Dear colleague,

A ceria agglomerate held by a hard pad and dragged across trench-isolation oxide can stick, slip and stick again, leaving one chatter mark per cycle. The spacing of the marks, read together with the lateral force, gives both friction coefficients and the shear stiffness of the pad. Below I infer all three from a set of readings and carry their errors through.

\textbf{The readings.} These values are made for the exercise and rounded as data are. One agglomerate is pressed on the oxide at four loads $N$, while the pad backing moves at $v=$ 1 mm/s. $F_p$ is the lateral force at the end of a stick interval, $F_t$ the force at the start of the next one, and $s$ the mean spacing of the marks.

\begin{center}
\begin{tabular}{cccc}
$N$ ($\mu$N) & $F_p$ ($\mu$N) & $F_t$ ($\mu$N) & $s$ (nm)\\
\hline
20 & 8.6 & 2.3 & 13\\
40 & 16.7 & 4.9 & 24\\
60 & 25.3 & 7.0 & 38\\
80 & 33.5 & 9.7 & 50
\end{tabular}
\end{center}

The standard errors are $\sigma_F=$ 0.2 $\mu$N for each force and $\sigma_s=$ 1 nm for each spacing, rounding included. The contact between agglomerate and pad is a circle of radius $a=$ 1000 nm, with standard error $\sigma_a=$ 50 nm. All these errors are independent and have zero mean. In addition, the load scale has a common relative standard error $\sigma_\eta=$ 2 per cent.

\textbf{Premises.} The agglomerate and the oxide are rigid, and the agglomerate neither rolls nor tilts. Its face towards the pad is flat, so $a$ does not depend on $N$. The pad is a linear elastic half-space with shear modulus $G$ and Poisson ratio $\nu$, its inertia is left out, and it does not slip on the agglomerate. Friction on the oxide has a static coefficient $\mu_s$ and a smaller kinetic coefficient $\mu_k$, both constant. There is no other damping, and the force sensor is rigid.

\textbf{Stiffness of the pad contact.} Let the contact carry a lateral force $Q$ through the shear traction
\begin{equation}
q(r)=\frac{Q}{2\pi a\sqrt{a^2-r^2}},
\end{equation}
whose integral over the circle is $Q$. By Cerruti's solution, a lateral point force $f$ displaces the surface at distance $\rho$ and angle $\varphi$ from its own direction by $f(1-\nu+\nu\cos^2\varphi)/(2\pi G\rho)$ along the force. Take any point inside the circle as origin of $\rho$ and $\varphi$. The area element $\rho\,d\rho\,d\varphi$ cancels the factor $1/\rho$, and opposite directions join into a chord. On a chord of half-length $L$, at distance $\xi$ from its midpoint, $a^2-r^2=L^2-\xi^2$, so that
\begin{equation}
\int_{-L}^{L}\frac{d\xi}{\sqrt{L^2-\xi^2}}=\pi
\end{equation}
for every chord. The displacement is therefore the same at every point of the contact:
\begin{equation}
u=\frac{Q}{4\pi^2aG}\,\pi\int_0^{\pi}(1-\nu+\nu\cos^2\varphi)\,d\varphi
=\frac{(2-\nu)Q}{8aG}.
\end{equation}
The sideways displacement has the kernel $\nu\sin\varphi\cos\varphi$ and integrates to zero. The coupling between shear traction and vertical displacement carries the factor $1-2\nu$. I take an assumed Poisson ratio $\nu=$ 0.5, for which this factor vanishes and the uniform displacement is compatible with the rigid face. The pad thus acts as a spring of stiffness
\begin{equation}
k=8aG_p,\qquad G_p=\frac{G}{2-\nu}.
\end{equation}

\textbf{One stick-slip cycle.} Let $x$ be the position of the agglomerate on the oxide, $m$ its mass and $u$ the stretch of the spring, so that $\dot u=v-\dot x$. While the agglomerate sticks, $u$ grows at the rate $v$ until $ku=\mu_sN$. During the slip,
\begin{equation}
m\ddot x=ku-\mu_kN .
\end{equation}
With
\begin{equation}
\omega=\sqrt{k/m},\qquad A=\frac{(\mu_s-\mu_k)N}{k},\qquad y=u-\frac{\mu_kN}{k},
\end{equation}
this becomes $\ddot y=-\omega^2y$, with $y=A$ and $\dot y=v$ at the start. Setting $\theta=\omega t$, I find
\begin{equation}
y=A\cos\theta+\frac{v}{\omega}\sin\theta,\qquad
\dot x=v(1-\cos\theta)+A\omega\sin\theta .
\end{equation}
The slip ends at the first later zero of $\dot x$,
\begin{equation}
\theta_e=2\pi-2\arctan\frac{A\omega}{v}.
\end{equation}
There $y=-A$, so the spring force is $(2\mu_k-\mu_s)N$. Because $0<\mu_k<\mu_s$, its magnitude is below $\mu_sN$ and the agglomerate sticks again. The stretch has dropped by $2(\mu_s-\mu_k)N/k$ while the backing advanced by $v\theta_e/\omega$. The agglomerate has therefore moved on the oxide by
\begin{equation}
s=\frac{2(\mu_s-\mu_k)N}{k}+\frac{v}{\omega}\,\theta_e .
\end{equation}
It does not move during the stick, so $s$ is also the spacing of the marks. For slow drive, $v\ll A\omega$, the second term drops out and
\begin{equation}
s=\frac{2(\mu_s-\mu_k)N}{k}=\frac{(\mu_s-\mu_k)N}{4aG_p}.
\end{equation}
In this limit the spacing does not depend on the speed.

\textbf{What each reading determines.} The model gives three straight lines through the origin, $F_p=pN$, $F_t=tN$ and $s=bN$, with
\begin{equation}
p=\mu_s,\qquad t=2\mu_k-\mu_s,\qquad b=\frac{\mu_s-\mu_k}{4aG_p}.
\end{equation}
The spacings alone fix $b$ alone: doubling both $\mu_s-\mu_k$ and $G_p$ leaves every spacing unchanged. The two forces remove this ambiguity:
\begin{equation}
\mu_s=p,\qquad \mu_k=\frac{p+t}{2},\qquad k=\frac{p-t}{b},\qquad G_p=\frac{p-t}{8ab}.
\end{equation}

With equal errors at all loads, least squares gives for each line
\begin{equation}
p=\frac{\sum_iN_iF_{p,i}}{\sum_iN_i^2},
\end{equation}
and likewise $t$ and $b$ with $F_t$ and $s$ in place of $F_p$. The readings yield $p=$ 0.420, $t=$ 0.120 and $b=$ 0.625 nm/$\mu$N. The squared residuals, each divided by its variance, add up to 5.0. Twelve readings less three slopes give an expected value of nine, so the scatter gives no reason to enlarge the stated errors.

\textbf{How the errors carry through.} Each slope is a weighted sum of independent readings. Hence
\begin{equation}
\sigma_p^2=\sigma_t^2=\frac{\sigma_F^2}{\sum_iN_i^2},\qquad
\sigma_b^2=\frac{\sigma_s^2}{\sum_iN_i^2}.
\end{equation}
The random parts of the friction errors follow from the linear relations above:
\begin{equation}
\mathrm{var}(\mu_s)=\sigma_p^2,\qquad
\mathrm{var}(\mu_k)=\mathrm{cov}(\mu_s,\mu_k)=\frac{\sigma_p^2}{2} .
\end{equation}
Their correlation coefficient is $1/\sqrt{2}$, because the peak force enters both coefficients.

The load scale acts differently. If the true loads are $(1+\eta)$ times the readings, all three slopes must be divided by $1+\eta$. Both friction coefficients change by this factor, whereas $k$ and $G_p$ contain the ratio $(p-t)/b$ and do not change. To first order in the errors,
\begin{equation}
\sigma_{\mu_s}^2=\sigma_p^2+\mu_s^2\sigma_\eta^2,\qquad
\sigma_{\mu_k}^2=\frac{\sigma_p^2}{2}+\mu_k^2\sigma_\eta^2,
\end{equation}
\begin{equation}
\left(\frac{\sigma_{G_p}}{G_p}\right)^2=
\frac{2\sigma_p^2}{(p-t)^2}+\left(\frac{\sigma_b}{b}\right)^2+\left(\frac{\sigma_a}{a}\right)^2 .
\end{equation}
The three terms of the last equation correspond to relative errors of 0.86, 1.5 and 5.0 per cent. The radius term is larger than the other two together. Further marks along the track reduce $\sigma_b$ and leave the radius term as it is, so a better value of $a$ is the way to a better modulus.

\textbf{The inferred parameters.}
\begin{center}
\begin{tabular}{lcc}
Parameter & Value & Standard error\\
\hline
$\mu_s$ & 0.420 & 0.0086\\
$\mu_k$ & 0.270 & 0.0055\\
$k$ (N/m) & 480 & 8.1\\
$G_p$ (MPa) & 60 & 3.2\\
$G$ (MPa), at the assumed $\nu$ & 90 & 4.8
\end{tabular}
\end{center}
These are parameters of the model pad and the model contact.

\textbf{Was the drive slow enough?} For an assumed agglomerate mass of 100 pg, the inferred $k$ gives $\pi/\omega=$ 45.3 ns for the slow-drive slip time. The term $v\theta_e/\omega$ is largest at the smallest load, since $A$ is smallest there. It amounts to 0.045 nm, less than a tenth of $\sigma_s$, so the slow-drive formula is consistent with these readings.

At 1 m/s the same model gives another answer. For the load of 80 $\mu$N, the full expression for $s$ yields 110 nm, against 50 nm in the slow limit. A spacing taken at that speed and inserted in the slow-drive formula would make the pad appear too soft.

Both curves of the spacing rise above their slow limits as the drive speed grows. They show the full expression for $s$ against $v$ at loads of 20 and 80 $\mu$N, with the inferred friction coefficients and $k$ and the assumed mass of 100 pg held fixed; the horizontal lines mark the slow limit $bN$. Relative to this limit, the rise is larger at the smaller load.

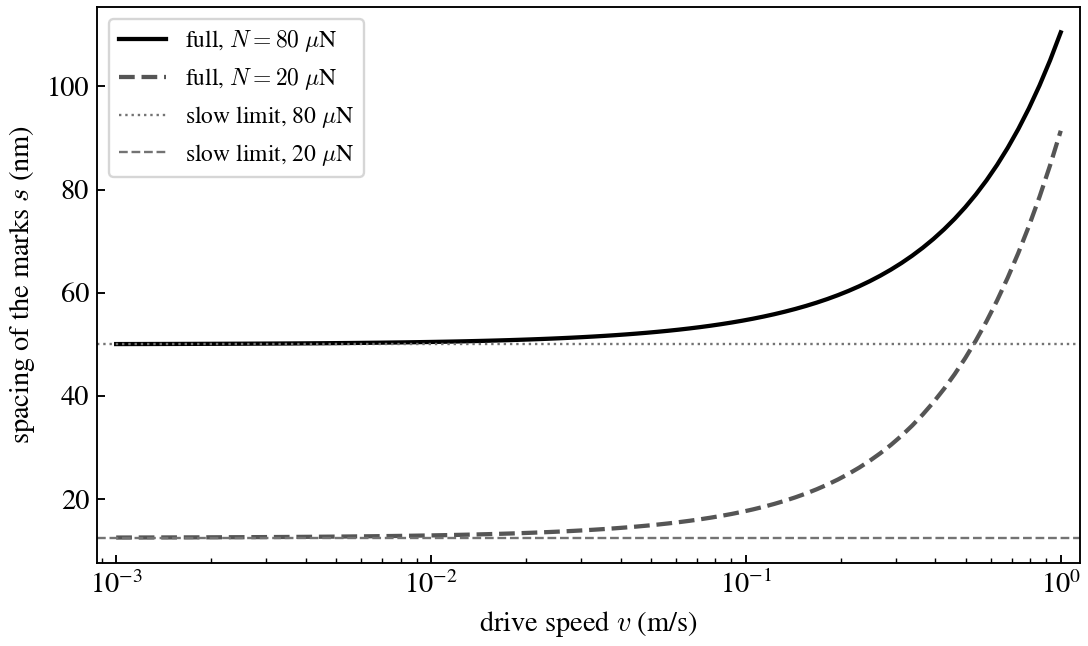

\textbf{Predicting the next track.} Suppose you set the load reading to 100 $\mu$N, with the same agglomerate, the same contact radius and slow drive. The predicted spacing is $bN$, with standard error $\sigma_bN$: 62.5 nm with an error of 0.91 nm. Neither the radius nor the load scale adds to it, since the prediction uses the slope in terms of the load reading.

If you compute the spacing from the inferred $\mu_s-\mu_k$, $a$ and $G_p$ instead, keep their correlations. Treating these three as independent, even with the load-scale error left out, would give an error of 4.6 nm. The excess is spurious: an overestimate of $a$ lowers the inferred $G_p$ in the same proportion, and the product $aG_p$ in the spacing stays fixed.

With best regards,

your colleague in theory